Gaussian quadrature and the Maxwell average of an electron mobility

Conventions

I work on an open interval D of the real line, finite or infinite. The weight function ρ(x) is continuous and positive on D, and ∫ |x|^j ρ(x) dx over D is finite for every j = 0, 1, 2, … I abbreviate

I[f] = ∫_D f(x) ρ(x) dx.

Polynomials have real coefficients unless I say otherwise, and monic means that the leading coefficient is 1. For a function f, the symbol f^(j) denotes the j-th derivative. Suppose g is continuous on D, does not change sign, is not identically zero, and gρ is integrable. Since ρ is positive, I[g] is then nonzero and has the sign of g. I call this the sign property.

An n-point rule consists of n ≥ 1 distinct nodes x_k and n weights w_k. Its value and its error are

Q_n[f] = Σ_k w_k f(x_k),   R_n[f] = I[f] − Q_n[f],

with k running from 1 to n. I call the rule exact to degree d if R_n vanishes for every polynomial of degree at most d.

Problem 1. The orthogonal polynomials

Show that for each n there is a unique monic polynomial p_n of degree n with

I[p_n u] = 0 for every polynomial u of degree below n,   (1)

and find a recurrence for these polynomials.

Solution. I start from p_0 = 1 and write h_n = I[p_n²] for the squared norm, which is positive by the sign property. Given p_0, …, p_(n−1), I set

p_n = x^n − Σ_(j<n) (I[x^n p_j]/h_j) p_j.

This polynomial is monic and orthogonal to each earlier p_j. The earlier ones span all polynomials of degree below n, so (1) holds. If two monic polynomials of degree n satisfy (1), their difference u has degree below n and is orthogonal to both. Then I[u²] = 0, and u = 0.

For the recurrence I note that x p_n − p_(n+1) has degree at most n. Its expansion in p_0, …, p_n has the coefficients I[x p_n p_j]/h_j. For j ≤ n − 2 the factor x p_j has degree below n, and the coefficient vanishes. For j = n − 1 the factor x p_(n−1) equals p_n plus terms of lower degree, so the integral is h_n. Hence

p_(n+1) = (x − a_n) p_n − b_n p_(n−1),   (2)

a_n = I[x p_n²]/h_n,   b_n = h_n/h_(n−1) > 0,

where the last term of (2) is absent for n = 0.

Problem 2. The zeros

Show that p_n has n simple zeros, all in D, and express them as the eigenvalues of a symmetric matrix.

Solution. Let y_1, …, y_j be the points of D at which p_n changes sign, and put u = (x − y_1)⋯(x − y_j), with u = 1 if there are none. The product p_n u does not change sign on D, so I[p_n u] ≠ 0. By (1) this requires j ≥ n. A polynomial of degree n has at most n zeros, so j = n, and the zeros are simple and lie in D.

Now I take the symmetric tridiagonal n × n matrix J_n with the diagonal a_0, …, a_(n−1) and the off-diagonal entries √b_1, …, √b_(n−1). Expanding the characteristic determinant det(x − J_(n+1)) along its last row gives

det(x − J_(n+1)) = (x − a_n) det(x − J_n) − b_n det(x − J_(n−1)).

This is the recurrence (2), and the starting values 1 and x − a_0 agree with p_0 and p_1. Therefore p_n(x) = det(x − J_n), and the zeros of p_n are the eigenvalues of J_n.

Problem 3. The degree of exactness

Place the nodes at the zeros of p_n. Find weights that make the rule exact to degree 2n − 1. Show that no other n-point rule reaches this degree and that none reaches degree 2n.

Solution. I introduce the Lagrange polynomials

ℓ_k(x) = p_n(x)/[(x − x_k) p_n′(x_k)].

Each has degree n − 1, equals 1 at x_k and vanishes at the other nodes. I choose

w_k = I[ℓ_k].   (3)

A polynomial t of degree below n equals Σ_k t(x_k) ℓ_k, because the difference has n zeros and degree below n. Integrating this identity gives I[t] = Q_n[t].

Next let f have degree at most 2n − 1. Division by p_n gives f = s p_n + t, where both s and t have degree below n. The term s p_n contributes nothing to the integral, by (1), and nothing to the sum, because p_n vanishes at the nodes. So

I[f] = I[t] = Q_n[t] = Q_n[f].

The rule is exact to degree 2n − 1. I call it the Gauss rule for the weight ρ.

Conversely, take any n-point rule exact to degree 2n − 1, and let ω be the monic polynomial of degree n that vanishes at its nodes. For u of degree below n I have I[ωu] = Q_n[ωu] = 0. The uniqueness in Problem 1 gives ω = p_n, and applying the rule to ℓ_k gives (3). Finally, any n-point rule assigns the value zero to the square ω² of its own node polynomial, whereas I[ω²] > 0. Thus no n-point rule is exact to degree 2n. From here on Q_n is the Gauss rule, for which

R_n[p_n²] = h_n.   (4)

Problem 4. The weights

Show that every w_k is positive, and find a formula for it that needs no further integration.

Solution. The polynomial ℓ_k² has degree 2n − 2, so the rule integrates it exactly. It equals 1 at x_k and 0 at the other nodes, which gives

w_k = I[ℓ_k²] > 0.   (5)

For the formula I apply the rule to p_(n−1)(x) p_n(x)/(x − x_k), also of degree 2n − 2. The quotient p_n/(x − x_k) is monic of degree n − 1, so it equals p_(n−1) plus lower terms, and the integral is h_(n−1). In the sum the quotient vanishes at every node but x_k, where it takes the value p_n′(x_k). Equating integral and sum, I get

w_k = h_(n−1)/[p_(n−1)(x_k) p_n′(x_k)].   (6)

Taking f = 1 shows that Σ_k w_k = h_0. Together with (5) this has a consequence for errors in the data: if each value f(x_k) is changed by at most δ, then Q_n[f] changes by at most h_0 δ, whatever n is.

Problem 5. Interpolation with double nodes

Let f be real, with 2n continuous derivatives on D. Construct a polynomial H of degree at most 2n − 1 that matches f and f′ at the nodes, and find f − H.

Solution. I take

H(x) = Σ_k { f(x_k) [1 − 2ℓ_k′(x_k)(x − x_k)] + f′(x_k)(x − x_k) } ℓ_k(x)².

The k-th term has a double zero at each of the other nodes. At x_k its value is f(x_k), and its slope is −2ℓ_k′(x_k) f(x_k) + f′(x_k) + 2ℓ_k′(x_k) f(x_k) = f′(x_k). So H has the required properties.

Now I fix a point x of D that is not a node and define a function of y,

Φ(y) = f(y) − H(y) − λ p_n(y)²,

with the constant λ chosen to make Φ(x) = 0. This is possible because p_n(x) ≠ 0. The function Φ vanishes at n + 1 distinct points, namely x and the nodes. By Rolle's theorem Φ′ has n zeros lying strictly between neighbouring ones of these points. It also vanishes at the n nodes, so it has at least 2n distinct zeros. After 2n − 1 further applications of Rolle's theorem I reach a point η of D at which Φ^(2n) vanishes.

The 2n-th derivative of H is zero. That of p_n² is (2n)!, because p_n² is monic of degree 2n. Hence λ = f^(2n)(η)/(2n)!, and

f(x) − H(x) = f^(2n)(η) p_n(x)²/(2n)!,   (7)

where η depends on x. At a node both sides vanish for any η.

Problem 6. The error term

Let f be as in Problem 5, with fρ integrable over D. Prove that there is a point ξ in D with

R_n[f] = f^(2n)(ξ) h_n/(2n)!.   (8)

Solution. Since H agrees with f at the nodes and has degree at most 2n − 1, I have Q_n[f] = Q_n[H] = I[H]. Therefore

R_n[f] = I[f − H].

I define the number M = (2n)! R_n[f]/h_n and the continuous function

g = f − H − M p_n²/(2n)!.

By the choice of M, I[g] = 0. By (7), at every point other than a node,

g(x) = [f^(2n)(η) − M] p_n(x)²/(2n)!.

Suppose f^(2n) − M had no zero in D. Being continuous on an interval, it would keep one sign. Then g would have that sign away from the nodes and would vanish at the nodes, and the sign property would give I[g] ≠ 0. This contradiction shows that f^(2n)(ξ) = M for some ξ in D, which is (8).

The premises allow D to be infinite and allow f or its derivatives to be unbounded towards the ends of D. For f = p_n² the derivative is the constant (2n)!, and (8) returns (4). Two consequences follow from (8). If f^(2n) is positive throughout D, the Gauss sum lies below the integral. If |f^(2n)| is bounded on D, then

|R_n[f]| ≤ h_n sup |f^(2n)|/(2n)!.   (9)

Problem 7. The Gauss–Laguerre rule

Take D = (0, ∞) and ρ = x^α exp(−x) with α > −1. Find p_n, h_n and the recurrence coefficients, and write out the rules with one and two nodes.

Solution. I try the Rodrigues expression

p_n(x) = (−1)^n x^(−α) exp(x) (d/dx)^n [x^(n+α) exp(−x)].

With C(n, j) for the binomial coefficient, Leibniz's rule turns it into

p_n(x) = Σ_(j=0..n) (−1)^(n−j) C(n, j) [Γ(n + α + 1)/Γ(j + α + 1)] x^j.   (10)

This is a monic polynomial of degree n, equal to (−1)^n n! times the generalised Laguerre polynomial L_n^(α). For any polynomial u, I integrate by parts n times. Each boundary term vanishes at infinity through the exponential, and at zero because it contains a power of x no lower than α + 1. What remains is

I[u p_n] = ∫_0^∞ u^(n)(x) x^(n+α) exp(−x) dx.

For u of degree below n this is zero, so (10) is the polynomial of Problem 1. For u = p_n the derivative is n!, and

h_n = n! Γ(n + α + 1).   (11)

The coefficient of x^(n−1) in (10) is −n(n + α). Comparing the coefficients of x^n in (2) gives a_n = (n + 1)(n + 1 + α) − n(n + α). With b_n taken from (11), I obtain

a_n = 2n + α + 1,   b_n = n(n + α).   (12)

The error term (8) becomes

R_n[f] = n! Γ(n + α + 1) f^(2n)(ξ)/(2n)!,   ξ > 0.   (13)

For n = 1 the polynomial is x − α − 1, so the node is α + 1 and the weight is Γ(α + 1). For n = 2 the polynomial is x² − 2(α + 2)x + (α + 1)(α + 2). I put σ = √(α + 2). The zeros are σ² ∓ σ, and there p_1 = 1 ∓ σ and p_2′ = ∓2σ. Since h_1 = (σ² − 1) Γ(α + 1), formula (6) gives

x_(1,2) = σ² ∓ σ,   w_(1,2) = Γ(α + 1)(1 ± 1/σ)/2.   (14)

Problem 8. The mobility as a Laguerre integral

Consider electrons of charge −e in one isotropic parabolic band, with energy E = mv²/2 and a Maxwell distribution at temperature T. Let the scattering be elastic, with a momentum relaxation time τ that depends on E. Find the mobility to first order in a uniform static field. Then determine the sign of the quadrature error when τ is proportional to E^(−1/2) or to E^(3/2).

Solution. I call the field F and the equilibrium distribution φ_0, which is proportional to exp(−E/k_BT). The steady Boltzmann equation, linearised in F, reads

−e (F·v) ∂φ_0/∂E = −δφ/τ.

Its solution is δφ = −eτ (F·v) φ_0/(k_BT). I multiply by v, integrate over velocities and divide by the electron density. The average over directions replaces v(F·v) by v²F/3. The drift velocity is then −μF, with

μ = e ⟨τv²⟩/(3k_BT),

where the brackets denote the Maxwell average. In the variable x = E/(k_BT) the normalised Maxwell density is x^(1/2) exp(−x)/Γ(3/2), and v² = 2k_BT x/m. Using (3/2) Γ(3/2) = Γ(5/2), I find

μ = [e/(m Γ(5/2))] ∫_0^∞ τ(x) x^(3/2) exp(−x) dx.   (15)

This is a Laguerre integral with α = 3/2. For τ = τ_0 x^r with r > −5/2 it gives

μ = (eτ_0/m) Γ(r + 5/2)/Γ(5/2).

The 2n-th derivative of x^r is r(r − 1)⋯(r − 2n + 1) x^(r−2n). For r = −1/2 the product has 2n negative factors. For r = 3/2 it has two positive and 2n − 2 negative factors. In both cases the derivative is positive on D, so by (13) the rule with α = 3/2 underestimates the mobility at every order n.

For n = 2, I evaluate the rule (14) and then solve (13) for ξ, using the fourth derivatives (105/16) x^(−9/2) and (9/16) x^(−5/2). With the mobility in units of eτ_0/m, the results are:

r = −1/2: integral 0.7523, two-point rule 0.7015, ξ = 2.75.
r = 3/2: integral 4.514, two-point rule 4.492, ξ = 3.27.

If I move the power x^r into the weight, so that α = r + 3/2, the remaining function is constant and one node gives the integral exactly. In the next problem I likewise collect the powers of x in the weight.

Problem 9. Two scattering mechanisms together

Let two independent mechanisms have rates that add,

1/τ = ν_a x^(1/2) + ν_i x^(−3/2),   (16)

with positive constants ν_a and ν_i. Reduce the mobility to a Gauss–Laguerre sum, and find a closed form against which to check the sum.

Solution. I put c² = ν_i/ν_a with c > 0, so that τ = x^(3/2)/[ν_a (x² + c²)]. The half-integer powers in (15) combine, and

μ = μ_a K,   μ_a = e/(m ν_a Γ(5/2)),

K = ∫_0^∞ x³ exp(−x)/(x² + c²) dx.   (17)

At c = 0 the integral K equals 1, so μ_a is the mobility that the first mechanism would give alone. I choose α = 3 and f(x) = 1/(x² + c²). Then (11) and (12) give h_n = n! (n + 3)!, a_n = 2n + 4 and b_n = n(n + 3), and the n-point value of the mobility is

μ_n = μ_a Q_n[f] = μ_a Σ_k w_k/(x_k² + c²).   (18)

By (5), μ_n is positive and decreases when c grows at fixed μ_a, as does the integral it approximates.

For the closed form I split x³/(x² + c²) = x − c² x/(x² + c²) and recognise x/(x² + c²) as the real part of 1/(x − ic). In terms of the exponential integral E_1,

∫_0^∞ exp(−x)/(x − ic) dx = exp(−ic) E_1(−ic).

Here E_1(−ic) = −Ci(c) + i[π/2 − Si(c)], with the sine integral Si(c) = ∫_0^c (sin y)/y dy and the cosine integral Ci(c) = −∫_c^∞ (cos y)/y dy. Taking the real part, I get

K = 1 − c² { [π/2 − Si(c)] sin c − Ci(c) cos c }.   (19)

Problem 10. An error bound for the mobility sum

Apply the error term to f = 1/(x² + c²) with α = 3. Then find a bound that tends to zero as n grows and that can be evaluated without knowing K.

Solution. I write f = (1/c) Im[1/(x − ic)] and differentiate 2n times. With θ = arctan(c/x),

f^(2n)(x)/(2n)! = sin[(2n + 1)θ]/[c (x² + c²)^(n+1/2)].

As x runs through D, the angle θ covers the interval (0, π/2). The derivative therefore changes sign, and (13) leaves the sign of the error open. The supremum of the modulus of the right side is 1/c^(2n+2), approached as x → 0. Thus (9) gives

|R_n[f]| ≤ n! (n + 3)!/c^(2n+2).   (20)

The ratio of successive bounds is (n + 1)(n + 4)/c², so this bound grows without limit for any fixed c.

To get a bound that decreases, I return to the step R_n = I[f − H] and find the remainder explicitly. By linearity the rule is also exact to degree 2n − 1 for polynomials with complex coefficients. For a non-real number z I set

H_z(x) = [1 − p_n(x)²/p_n(z)²]/(x − z).

The numerator vanishes at x = z, so H_z is a polynomial of degree 2n − 1. Its difference from 1/(x − z) is p_n(x)²/[p_n(z)² (x − z)], which vanishes at the nodes. The argument that opens the solution of Problem 6 then gives

R_n[1/(x − z)] = I[p_n²/(x − z)]/p_n(z)².

I put z = ic, take the imaginary part and divide by c:

R_n[f] = (1/c) Im{ I[p_n²/(x − ic)]/p_n(ic)² }.   (21)

For real x the distance |x − ic| is at least c, so the integral in (21) has modulus at most h_n/c. Hence

|R_n[f]| ≤ B_n = h_n/(c² |p_n(ic)|²).   (22)

The zeros of p_n are real, so |p_n(ic)|² is the product of the n factors x_k² + c². This exceeds p_n(0)², and (10) gives |p_n(0)| = (n + 3)!/6. It follows that

B_n < 36/[c² (n + 1)(n + 2)(n + 3)].

The sums (18) therefore converge to μ for every c > 0, and at each order |μ − μ_n| ≤ μ_a B_n.

Problem 11. A model of n-type silicon

Take uncompensated n-type silicon at T = 300 K with a donor density N = 10¹⁷ cm⁻³. Model it by the band and statistics of Problem 8, with all donors singly ionised and with scattering by acoustic phonons and by the donors. Double the number of nodes, starting from one, until (22) guarantees the mobility of the model to within 1 cm²/(V s).

Solution. I assume an effective mass m = 0.3 m_e, where m_e is the free electron mass, and an acoustic deformation potential Ξ = 10 eV. Both are parameters of the model. For silicon I use the compiled static dielectric constant ε_r = 11.7 (Ioffe Institute) and write ε = ε_r ε_0. I also use the compiled elastic constants C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa (Oses 2018, temperature not stated). I treat the crystal as elastically isotropic, with the longitudinal modulus averaged over directions,

C_L = (3 C11 + 2 C12 + 4 C44)/5 = 188.6 GPa.

I take the phonon scattering to be elastic and the phonon occupation to be given by equipartition. The golden rule for deformation-potential scattering then gives the first term of (16), with

ν_a = √2 Ξ² (m k_BT)^(3/2)/(π ħ⁴ C_L) = 1.89 × 10¹² s⁻¹.

For the donors I use the Brooks–Herring rate, which is the Born approximation for independent screened Coulomb centres. The electron density equals N, so the Debye length is L_D = √(ε k_BT/(e²N)) = 12.9 nm. The rate has the form of the second term of (16), with

ν_i = N e⁴ G/[16 √2 π ε² m^(1/2) (k_BT)^(3/2)],

G = ln(1 + γ) − γ/(1 + γ),   γ = 8 m k_BT x L_D²/ħ².

To make ν_i a constant, I define the model by holding G at its value for the assumed reduced energy x = 3, where the weight x³ exp(−x) has its maximum. This gives γ = 408, G = 5.02 and ν_i = 3.11 × 10¹² s⁻¹. The two constants in (17) are then

c² = 1.648,   μ_a = 2337.4 cm²/(V s).

I take the nodes from the eigenvalues of J_n and the weights from (6), with the polynomials (10). For n = 4 the matrix has the diagonal 4, 6, 8, 10 and the off-diagonal entries 2, √10, √18. The rule and the terms of the sum (18) are:

k = 1: node 1.7555, weight 1.8603, term 0.3933
k = 2: node 4.2656, weight 3.3569, term 0.1692
k = 3: node 8.0579, weight 0.76445, term 0.01148
k = 4: node 13.921, weight 0.018321, term 9.374 × 10⁻⁵

The four weights are positive and add up to h_0 = 6. For x⁷ the rule gives 3.63 × 10⁶, which is the integral 10!. For x⁸ it falls short of the integral 11! by 120960, which is h_4 = 4! 7!, as (13) requires.

The closed form (19) gives K = 0.575810. With the error R_n = K − Q_n and the bound B_n from (22), and with μ_n in cm²/(V s), the successive orders give:

n = 1: Q_n = 0.339980, μ_n = 794.7, R_n = 0.24, B_n = 0.83
n = 2: Q_n = 0.498182, μ_n = 1164.4, R_n = 0.078, B_n = 0.29
n = 4: Q_n = 0.574055, μ_n = 1341.8, R_n = 0.0018, B_n = 0.060
n = 8: Q_n = 0.576801, μ_n = 1348.2, R_n = −9.9 × 10⁻⁴, B_n = 0.0059
n = 16: Q_n = 0.575786, μ_n = 1345.8, R_n = 2.3 × 10⁻⁵, B_n = 1.9 × 10⁻⁴

In every line |R_n| is smaller than B_n. For n = 1 the error term (13) reads R_1 = 24 (3ξ² − c²)/(ξ² + c²)³, and ξ = 3.82 satisfies it. For n = 4 the bound (20), which replaces the derivative at ξ by its supremum, is 9900, against B_4 = 0.060.

The guaranteed error μ_a B_n is 14 cm²/(V s) for eight nodes and 0.45 cm²/(V s) for sixteen, so sixteen is the first order in the doubling sequence that meets the tolerance. For the model of n-type silicon with the assumed mass, deformation potential and constant screening factor G, the sixteen-point Gauss–Laguerre rule gives

μ_16 = 1345.83 cm²/(V s).

The closed form gives μ = 1345.88 cm²/(V s), which lies within the guaranteed distance of this value.

The sums μ_n fan out below the closed form μ_a K when I lower the donor density N, keeping T = 300 K, m = 0.3 m_e and Ξ = 10 eV and evaluating G at x = 3 for each N. A smaller N means a smaller c, which brings the poles ±ic of f closer to the end of D and raises the bound (22). At N = 10¹⁷ cm⁻³ four nodes already come close to the closed form, whereas at the lowest densities even sixteen fall visibly short.

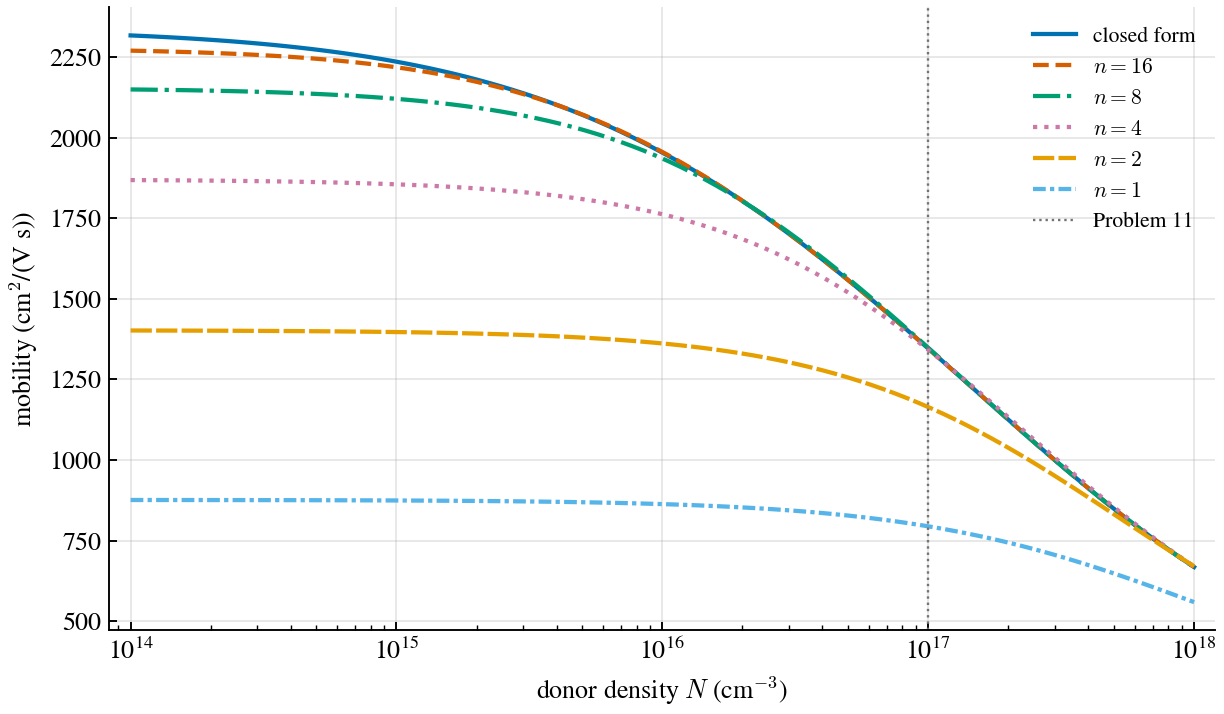

